Appendix: Hydrostatic tension in a gold line after complete shear creep

PROBLEM

A long gold line of circular cross-section is embedded in a model alumina matrix. Line and matrix are free of stress at an assumed temperature T₀ = 623.15 K. They are cooled to T = 423.15 K and held there until volume-conserving creep has removed all deviatoric stress in the line.

Data for the line:
• C₁₁ = 192.44 GPa and C₁₂ = 162.98 GPa (compiled room-temperature values, Blaschke)
• linear expansion α = 14.2 ppm/K (compiled value, Kaye and Laby Online)

Data for the matrix, both assumed:
• shear modulus Gm = 150 GPa
• linear expansion αm = 7 ppm/K

Premises. The matrix is isotropic, elastic and unbounded, and it fixes the axial strain. The interface stays bonded, the line keeps its mass, and no void forms during the creep. Strains are small, and the data are taken as constant between T and T₀. For the state before creep, the line is a single crystal with [001] along its axis.

(a) Find the tension that remains after creep.
(b) Compare it with the stresses after elastic cooling, before any creep.
(c) Find the ratio of the remaining tension to the initial mean stress when line and matrix are isotropic with equal elastic constants.
(d) Find the void volume that would release the remaining tension completely.

SOLUTION

Conventions. Tension is positive. Strains are measured from the stress-free matrix at T. Relative to it, the unstressed line is too small by the linear mismatch

ε* = (α − αm)(T₀ − T)
= (14.2 − 7) ppm/K × 200 K = 0.00144.

The bulk modulus of the cubic metal is

B = (C₁₁ + 2C₁₂)/3 = (192.44 GPa + 2 × 162.98 GPa)/3 = 173 GPa.

Step 1. Response of the matrix

Let the line, of radius a, pull on the interface with radial stress σR. With zero axial strain, the displacement in the matrix that decays with distance r is

u(r) = −σR a²/(2Gm r).

Its dilatation (1/r) d(ru)/dr is zero, so the stresses are

σrr = 2Gm du/dr = σR a²/r²,
σθθ = 2Gm u/r = −σR a²/r².

They satisfy dσrr/dr + (σrr − σθθ)/r = 0, and σrr equals σR at r = a. The radial strain of the channel that holds the line is therefore

e = u(a)/a = −σR/(2Gm).

Since the axial strain is zero, the relative volume change of the channel is 2e = −σR/Gm.

Step 2. Tension after creep

Without deviatoric stress, the stress in the line is the same tension σ in every direction, and σR = σ. Creep conserves volume, so the relative volume change of the line contains the thermal and elastic parts alone: −3ε* + σ/B. The line fills its channel, hence

−3ε* + σ/B = −σ/Gm,

σ = 3ε* B Gm/(B + Gm).

A cubic crystal under equal tension in all directions strains equally in all directions, so this result does not depend on the orientation of the crystal. With the data,

σ = 3 × 0.00144 × (173 GPa × 150 GPa)/(173 GPa + 150 GPa)
= 0.347 GPa = 347 MPa.

The creep strain follows from the fixed axial length. Let c be the axial creep strain; volume conservation makes the radial one −c/2. Zero total axial strain requires −ε* + σ/(3B) + c = 0, so

c = ε* B/(B + Gm) = 7.71 × 10⁻⁴.

The radial strain of the line is then −ε* + σ/(3B) − c/2 = −3c/2. The channel has the strain −σ/(2Gm) = −3c/2 as well, so line and channel fit in both directions.

Step 3. Stresses before creep

After elastic cooling, the elastic strains in the line are ε* along the axis and e + ε* in every radial direction. For the [001] axis, Hooke's law gives

σR = (C₁₁ + C₁₂)(e + ε*) + C₁₂ ε*,
σz = 2C₁₂(e + ε*) + C₁₁ ε*.

Define the shear modulus μ = (C₁₁ − C₁₂)/2 = 14.7 GPa. Then C₁₁ + C₁₂ = 2B + 2μ/3. Setting σR = −2Gm e yields

e = −3Bε*/[2(B + Gm + μ/3)] = −0.00114.

The stresses are

σR = −2Gm e = 342 MPa,
σz = σR − 2μe = 375 MPa.

The initial mean stress is σ₀ = (2σR + σz)/3 = B(3ε* + 2e), or

σ₀ = 3ε* B (Gm + μ/3)/(B + Gm + μ/3) = 353 MPa.

Setting μ = 0 in this expression gives the tension of Step 2. Complete creep thus acts on the mean stress as if the line had lost its shear stiffness.

Stress in the line, in MPa:

State | radial | axial | mean
before creep | 342 | 375 | 353
after creep | 347 | 347 | 347

The ratio of the mean stresses is σ/σ₀ = 0.983. The relative loss is

1 − σ/σ₀ = B(μ/3)/[(B + Gm)(Gm + μ/3)] = 1.70 %.

Creep lowers the axial stress and the mean stress, but it raises the radial pull on the interface.

The matrix shear modulus Gm is varied in the plot of the axial stress before creep and the tension after it, with the mismatch ε* = 0.00144 and the elastic constants of the line held fixed. A stiffer matrix leaves a higher tension after creep, while the drop in axial stress caused by creep becomes smaller.

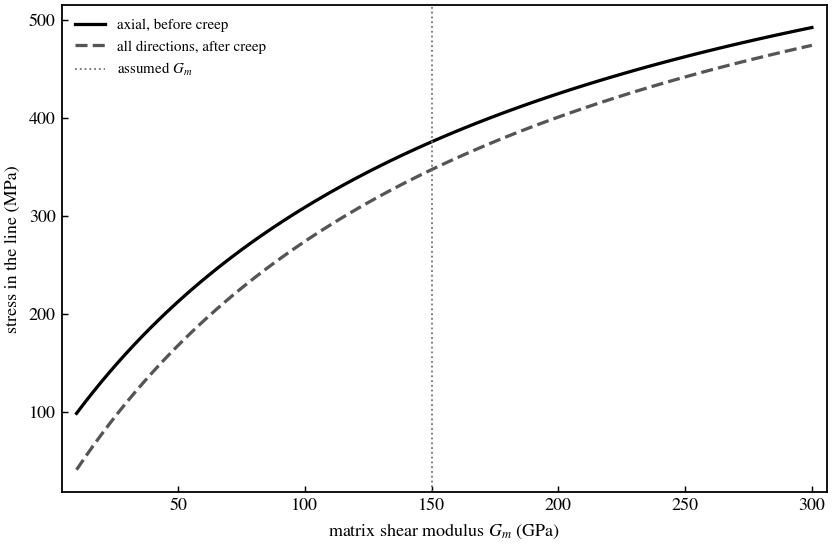

Step 4. Equal elastic constants

Let line and matrix be isotropic with the same Young's modulus E and Poisson ratio ν. Then

B = E/[3(1 − 2ν)] and Gm = μ = E/[2(1 + ν)].

The remaining tension becomes

σ = 3ε*/(1/B + 1/Gm) = 3Eε*/(5 − 4ν),

and the initial mean stress becomes

σ₀ = 2Eε*/[3(1 − ν)].

Their ratio is

σ/σ₀ = 9(1 − ν)/[2(5 − 4ν)].

Its derivative with respect to ν is −9/[2(5 − 4ν)²], which is negative. The ratio therefore falls from 9/10 at ν = 0 towards 3/4 as ν approaches 1/2. For an assumed ν = 0.25 it is 0.844.

Step 5. Void volume for complete release

At zero stress the channel returns to its reference volume V, while the metal occupies V(1 − 3ε*). The empty part is

Vvoid/V = 3ε* = 3 × 0.00144 = 0.432 %.

ANSWERS

(a) The remaining tension is σ = 3ε* B Gm/(B + Gm) = 347 MPa.
(b) The mean stress falls from 353 MPa to 347 MPa, while the radial stress rises from 342 MPa to the same final value.
(c) For equal isotropic constants, σ/σ₀ = 9(1 − ν)/[2(5 − 4ν)].
(d) Complete release requires a void volume of 0.432 % of the channel volume.

The stresses and the void volume belong to the model with the assumed matrix data and stress-free temperature.